## Recombination current of a Schottky depletion region

For a midgap trap with equal electron and hole lifetimes $\tau$, the recombination current density of a forward-biased Schottky contact is

$$J_{\rm rec}=\frac{\pi kT\,n_i}{2\tau E_0}\,e^{qV/2kT}.\tag{1}$$

Here $q$ is the elementary charge, $n_i$ the intrinsic density and $E_0$ the magnitude of the field at the plane where $n=p$. The premises are that $qV\gg kT$, that the field is locally uniform, and that the bands bend by several $kT$ or more between that plane and each end of the depletion region.

### Ground common to both routes

**Why $np$ is constant.** The metal fills $x<0$, and the depletion region of the n-type semiconductor fills $0<x<W$. Take the carriers as nondegenerate and their quasi-Fermi levels as flat across this region. The electron level $F_n$ is that of the neutral semiconductor, and the hole level $F_p$ is that of the metal, so $F_n-F_p=qV$. With $\mathcal E_i(x)$ the intrinsic level, the Boltzmann densities $n=n_ie^{(F_n-\mathcal E_i)/kT}$ and $p=n_ie^{(\mathcal E_i-F_p)/kT}$ become

$$n=n_0e^{u},\qquad p=n_0e^{-u},\qquad n_0=n_ie^{qV/2kT},\qquad u=\frac{(F_n+F_p)/2-\mathcal E_i}{kT}.\tag{2}$$

Thus $np=n_0^2$ throughout, and $n=p=n_0$ at the plane $x_0$ where $u=0$.

**Where that plane lies.** Take equal effective densities of states $N_c$ in the two bands. Then $\mathcal E_i$ is at the middle of the gap $\mathcal E_g$, and $n_i=N_ce^{-\mathcal E_g/2kT}$. At the metal, the conduction band edge lies a fixed barrier energy $q\phi_B$ above $F_p$. At $x=W$, $n$ equals the density $N_D$ of the fully ionised donors. Hence $u$ rises from $-u_m$ to $u_s$, where

$$u_m=\frac{q\phi_B-\mathcal E_g/2-qV/2}{kT},\qquad u_s=\ln\frac{N_D}{n_i}-\frac{qV}{2kT}.\tag{3}$$

The plane lies inside the depletion region when both numbers are positive. Under forward bias this requires $q\phi_B>\mathcal E_g/2$.

**Which field enters.** In the depletion approximation the space charge is $qN_D$ and the field vanishes at $W$. With permittivity $\varepsilon_s$, Poisson's equation gives

$$u=u_s-\frac{(W-x)^2}{2L^2},\qquad L^2=\frac{\varepsilon_skT}{q^2N_D},\qquad W=L\sqrt{2(u_m+u_s)}.\tag{4}$$

The field magnitude is $(kT/q)\,du/dx$, and $W-x_0=L\sqrt{2u_s}$, so

$$E_0=\frac{kT}{qL}\sqrt{2u_s}.\tag{5}$$

A locally uniform field means replacing (4) by its tangent at $x_0$:

$$u=\frac{x-x_0}{\ell},\qquad \ell=\frac{kT}{qE_0}.\tag{6}$$

**Why a rate is a current.** Each recombination takes one electron from the neutral semiconductor and one hole from the metal, so a charge $q$ passes through the circuit. The traps have a uniform density $N_t$ and two states, empty and filled. They have the same field-independent capture coefficient $c$ for both carriers, which defines $\tau=1/(cN_t)$.

### First route: balance the occupancy and integrate over position

**The local rate.** Let $f$ be the filled fraction of the traps. For a level at $\mathcal E_i$, detailed balance makes both thermal emission rates equal to $cn_i$. In the steady state, net electron capture equals net hole capture:

$$cn(1-f)-cn_if=cpf-cn_i(1-f).$$

The solution is $f=(n+n_i)/(n+p+2n_i)$. Inserting it in either side and multiplying by $N_t$ gives the Shockley–Read–Hall rate per volume,

$$U=\frac{np-n_i^2}{\tau(n+p+2n_i)}=\frac{n_0}{2\tau}\,\frac{1-b^2}{\cosh u+b},\qquad b=\frac{n_i}{n_0}=e^{-qV/2kT}.\tag{7}$$

The current density is

$$J=q\int_0^W U\,dx.\tag{8}$$

**The integral.** The rate (7) peaks at $u=0$ and falls as $e^{-|u|}$ on both sides. Use $dx=\ell\,du$ from (6), and for large $u_m$ and $u_s$ extend the limits to infinity. The substitution $t=\tanh(u/2)$ has $du=2\,dt/(1-t^2)$ and $\cosh u=(1+t^2)/(1-t^2)$. For $0<b<1$,

$$\int_{-\infty}^{\infty}\frac{du}{\cosh u+b}=\int_{-1}^{1}\frac{2\,dt}{(1+b)+(1-b)t^2}=\frac{4}{\sqrt{1-b^2}}\arctan\sqrt{\frac{1-b}{1+b}}=\frac{2\arccos b}{\sqrt{1-b^2}}.$$

The last step is the half-angle formula for the tangent.

**The limit.** Since $q\ell=kT/E_0$, equation (8) becomes

$$J=\frac{\pi kT\,n_0}{2\tau E_0}\,C_{\rm em},\qquad C_{\rm em}=\frac{2}{\pi}\sqrt{1-b^2}\,\arccos b=1-\frac{2b}{\pi}+O(b^2).\tag{9}$$

The factor $C_{\rm em}$ vanishes at zero bias. For $qV\gg kT$ it tends to one, and (9) becomes (1).

### Second route: time one trap and count traps by their speed

**The duration of a cycle.** Omit thermal emission and follow a single trap. When empty, it captures an electron with a constant probability $cn$ per unit time, so its waiting time is exponentially distributed with mean $1/(cn)$. Once filled, it waits a mean time $1/(cp)$ for a hole. Each completed cycle removes one pair.

Successive cycles are independent and identically distributed, with a finite mean duration. By the renewal theorem, the long-time rate of cycles is the reciprocal of that mean:

$$r=\left(\frac1{cn}+\frac1{cp}\right)^{-1}=\frac{c\,n_0^2}{n+n_0^2/n}.\tag{10}$$

The denominator is least at $n=n_0$. The fastest traps therefore cycle at $r_0=cn_0/2$, where the factor $1/2$ comes from two equal waits in succession.

**How many traps exceed a given rate.** Choose a fraction $s$ between 0 and 1. By (10), $r>sr_0$ means $n^2-2n_0n/s+n_0^2<0$. This holds between the roots

$$n_\pm=n_0\,\frac{1\pm\sqrt{1-s^2}}{s}.$$

In a uniform field, $n$ grows by a factor $e$ over each distance $\ell$. Provided the depletion region contains both roots, these traps occupy a slab of thickness

$$w(s)=\ell\ln\frac{n_+}{n_-}=2\ell\ln\frac{1+\sqrt{1-s^2}}{s},\tag{11}$$

and their number per area is $N_tw(s)$. For large $u_m$ and $u_s$ we use (11) down to $s=0$.

**Adding the rates.** A trap of rate $r$ belongs to the slab for all $s<r/r_0$. If we integrate the number in the slab over $s$ and multiply by $r_0$, that trap contributes its own rate $r$. Therefore

$$J=qN_tr_0\int_0^1w(s)\,ds.$$

Put $s=\sin\theta$, so that $w=2\ell\ln\cot(\theta/2)$ and $dw/d\theta=-2\ell/\sin\theta$. Integration by parts gives

$$\int_0^1w\,ds=\Big[w\sin\theta\Big]_0^{\pi/2}+2\ell\int_0^{\pi/2}d\theta=\pi\ell.$$

The bracket vanishes at both ends. With $N_tr_0=n_0/(2\tau)$,

$$J=q\,\frac{n_0}{2\tau}\,\pi\ell,\tag{12}$$

which is (1).

**What the prefactor means.** Equation (12) is the peak rate $n_0/(2\tau)$ acting over an effective thickness $\pi\ell$. Assigning the peak rate to the whole depletion width would multiply the current by $W/(\pi\ell)=(2/\pi)\sqrt{u_s(u_m+u_s)}$. By (3) and (5), $E_0$ does not contain $\phi_B$. The barrier height decides whether (1) applies, but it does not enter its value.

### What each route assumes

**The first route** assumes a stationary mean occupancy, detailed balance and a level at $\mathcal E_i$. It keeps emission and takes $qV\gg kT$ as its last step. Its intermediate result (9) thus holds at any forward bias for which the geometric premises hold.

**The second route** assumes memoryless captures by independent traps and omits emission from the start. The first route supplies the condition for this omission. From (7) and (10),

$$\frac{U}{N_tr}=\frac{(1-b^2)\cosh u}{\cosh u+b},$$

which lies between $1-b$ and $1-b^2$. For the midgap level, emission therefore lowers the rate at each plane by a fraction of at most $e^{-qV/2kT}$.

Without emission the trap energy does not appear, and the count extends to unequal coefficients $c_n$ and $c_p$. The two capture rates $c_nn$ and $c_pp$ still have a constant product, so $r_0=\sqrt{c_nc_p}\,n_0/2$. The rate $r=r_0/\cosh\left[u+\tfrac12\ln(c_n/c_p)\right]$ peaks at the plane where $c_nn=c_pp$. With thermal emission rates $e_n$ and $e_p$, the occupancy balance of the first route multiplies $r$ by

$$\frac{4r_0^2-e_ne_p}{4r_0^2+(e_n+e_p)\,r}.$$

Since $r\le r_0$, emission can be omitted when both $e_n$ and $e_p$ are much smaller than $r_0$. Provided this condition is met, the field is locally uniform at the plane of the peak, and the bands bend by several $kT$ or more between this plane and each end of the depletion region, (1) holds with $\tau$ the geometric mean of the two lifetimes and $E_0$ the field at this plane.

**Both routes** assume the flat quasi-Fermi levels and Boltzmann densities of (2), uniform traps and field-independent capture. Their agreement does not test these premises. Both also make two geometric assumptions, whose effects can be calculated separately in the limit $b\to0$.

**Distant ends.** Keep the field uniform but restore the limits of integration. The antiderivative of $1/\cosh u$ is $2\arctan e^u$, so (1) is multiplied by

$$C_{\rm end}=1-\frac2\pi\left(\arctan e^{-u_m}+\arctan e^{-u_s}\right).\tag{13}$$

The two ends remove fractions smaller than $(2/\pi)e^{-u_m}$ and $(2/\pi)e^{-u_s}$. This is why several $kT$ of band bending on each side suffice.

**Uniform field.** The parabola (4) gives

$$\frac{dx}{du}=\ell\left(1-\frac{u}{u_s}\right)^{-1/2}=\ell\left(1+\frac{u}{2u_s}+\frac{3u^2}{8u_s^2}+\dots\right).$$

Average this term by term over the whole $u$ axis with the normalised weight $1/(\pi\cosh u)$. The weight is even, so the linear term drops out, and its second moment is $\pi^2/4$. To second order in $1/u_s$, (1) is multiplied by

$$C_{\rm field}=1+\frac{3\pi^2}{32u_s^2}.\tag{14}$$

A large $u_s$ thus secures both a distant depletion edge and a locally uniform field.

### The premises in numbers

**A model of IrSi on n-Si with Au traps.** Take $T=$ 300 K. For Si, the compiled values are a gap of 1.12 eV (Wing 2021) and a static dielectric constant of 11.7 (Ioffe Institute). The assumed parameters are $\phi_B=$ 0.9 V, $N_D=$ 10¹⁷ cm$^{-3}$ and $N_c=$ 2.5 × 10¹⁹ cm$^{-3}$. The Au traps are represented by one assumed midgap level, with assumed values $N_t=$ 10¹⁵ cm$^{-3}$ and $c=$ 10⁻⁷ cm$^3$/s. All the following results belong to this model.

These inputs give $n_i=$ 9.78 × 10⁹ cm$^{-3}$ and $\tau=$ 10 ns. At $V=$ 0.3 V the depletion width is 76.9 nm, and the $n=p$ plane lies 18.1 nm from the metal. There $E_0=$ 9.09 × 10⁴ V/cm, and the effective thickness $\pi\ell$ is 8.93 nm, smaller than $W$ by a factor of 8.6.

**The bias window.** In the table, $J_{\rm rec}$ is (1) with the field (5). The current $J$ is (8), integrated numerically with the full rate (7) in the parabolic band (4).

| $V$ (V) | $u_m$ | $u_s$ | $J_{\rm rec}$ (A/cm$^2$) | $C_{\rm em}$ | $C_{\rm end}$ | $C_{\rm field}$ | $J/J_{\rm rec}$ |
|---|---|---|---|---|---|---|---|
| 0.10 | 11.2 | 14.2 | 4.13 × 10⁻⁷ | 0.898 | 1.000 | 1.005 | 0.903 |
| 0.20 | 9.3 | 12.3 | 3.07 × 10⁻⁶ | 0.986 | 1.000 | 1.006 | 0.993 |
| 0.30 | 7.3 | 10.3 | 2.32 × 10⁻⁵ | 0.998 | 1.000 | 1.009 | 1.007 |
| 0.50 | 3.5 | 6.5 | 0.00140 | 1.000 | 0.979 | 1.022 | 1.013 |
| 0.65 | 0.6 | 3.6 | 0.0343 | 1.000 | 0.657 | 1.073 | 0.806 |

At the three middle biases, $J$ lies within 3 percent of (1). At the lowest bias (1) is too large, and emission is the largest of the three corrections. At the highest bias (1) is again too large, and the end correction is the largest: the $n=p$ plane is approaching the metal, which it reaches at $V=2\phi_B-\mathcal E_g/q=$ 0.68 V.

A plateau of $J/J_{\rm rec}$ near one marks the bias window in which (1) holds. The plot shows this ratio and the three correction factors against $V$ for the same model, with $T=$ 300 K, $\phi_B=$ 0.9 V and $N_D=$ 10¹⁷ cm$^{-3}$ held fixed. Below the window the ratio follows $C_{\rm em}$ toward zero, and above it the ratio falls with $C_{\rm end}$ but stays higher, because (13) assumes a uniform field.

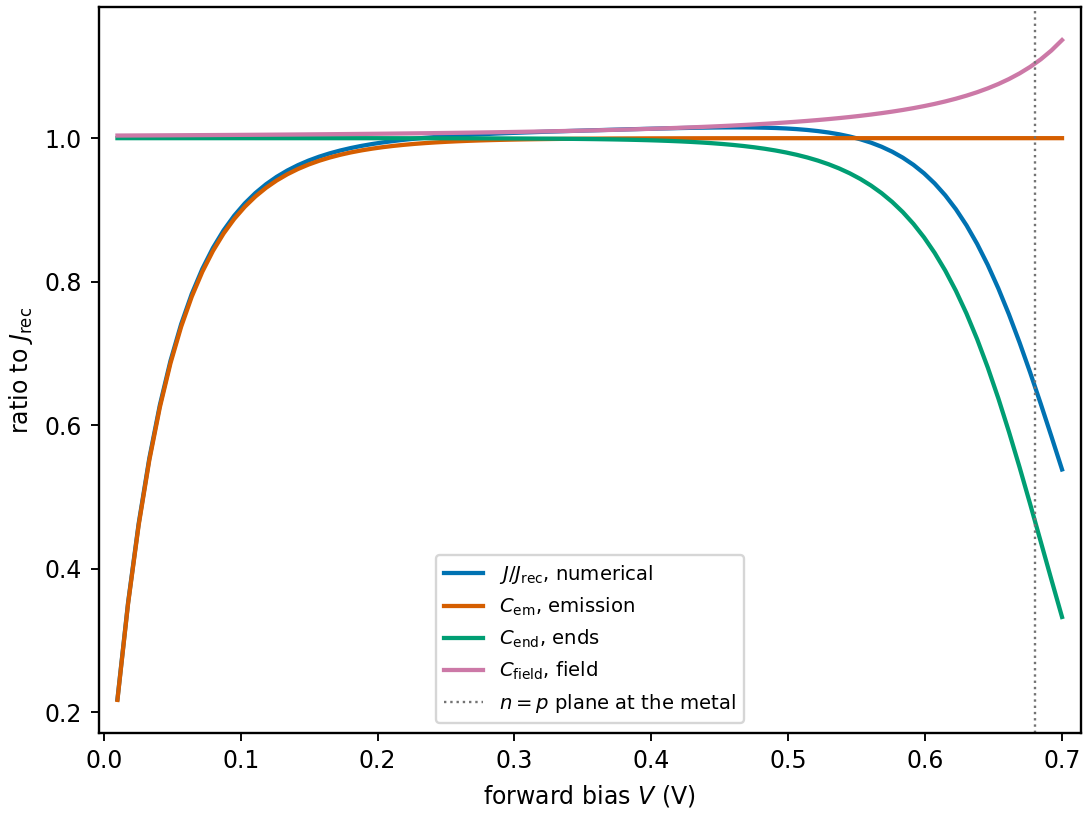

